# Which hold is which, and how hot may the film get?

A thin film with 200 nm grains is heated from 200 K at 10 K/min under a biaxial tension of 0.2 GPa. Its extra strain, beyond the expansion of an unloaded film, has a reversible part, because the film softens on heating, and a creep part. Four runs differ only in the time held at the upper temperature before unloading: 1 h, 10 min, 2 min and none.

Cover both legends.

1. In (a), which curve contains no creep?
2. In (b), which run is which?
3. How many minutes at the upper temperature is the heating ramp itself worth?
4. You want to measure the reversible part, and your setup needs 10 min to settle at the upper temperature. Choose that temperature so that creep stays within 1% of the signal.

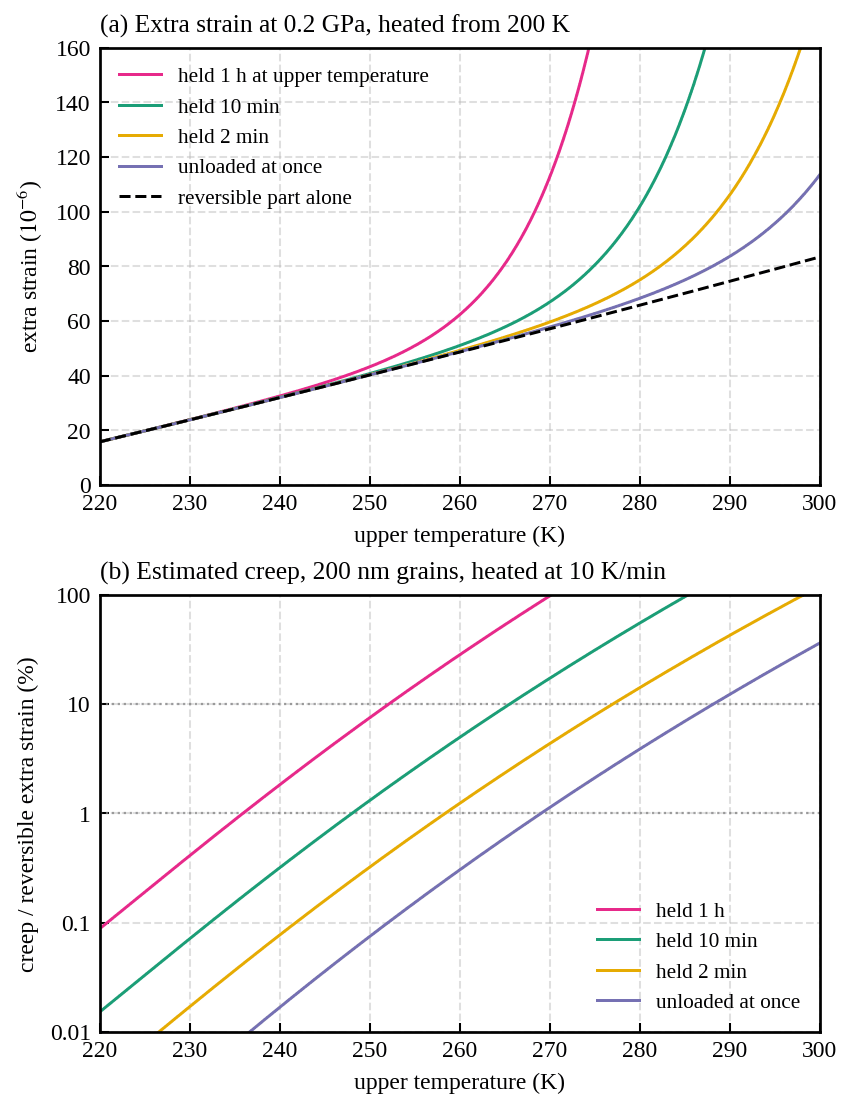

## Line of reasoning

**1.** The dashed one. The stiffness falls almost linearly with temperature, so the reversible strain grows along a nearly straight line. Thermally activated creep bends the others upward.

**2.** At a given temperature the reversible strain is common to all runs, so the vertical order in (b) is the order of time under load: magenta 1 h, teal 10 min, yellow 2 min, blue-violet none.

**3.** The lowest curve is pure ramp. Let the ramp be worth $t_r$ minutes at the upper temperature. The yellow curve then stands above the lowest by the factor $(t_r+2)/t_r$. At 270 K that factor is close to 4, so $t_r\approx 2/3$ min. Seven minutes of heating count for about 40 seconds, because the creep is concentrated towards the top of the ramp: by the lowest curve, a ramp stopped at 252 K has less than a tenth of the creep of one that reaches 270 K. Heating twice as fast would therefore cut the creep of the 10 min run by only about 3%.

**4.** Follow teal to the lower dotted line and read the temperature there. Carried up to the dashed line in (a), it gives a signal just under $40\times10^{-6}$.

Is it worth going hotter? At teal's crossing with the upper dotted line, the signal has grown by roughly a third, but the creep has grown about fourteenfold: ten times from the ratio, and the rest from the larger signal it is compared with.

The choice also needs a margin. The creep is a rough estimate for grain-boundary diffusion, and the reversible part comes from a model crystal only roughly in the regime of aluminium. The slope of teal converts that doubt into kelvin: between the dotted lines, a factor of ten takes about 18 K, so a factor of two takes about 5 K. If the true creep could be twice the estimate, set the upper temperature 5 K below your first reading. The cost in signal is only about $4\times10^{-6}$.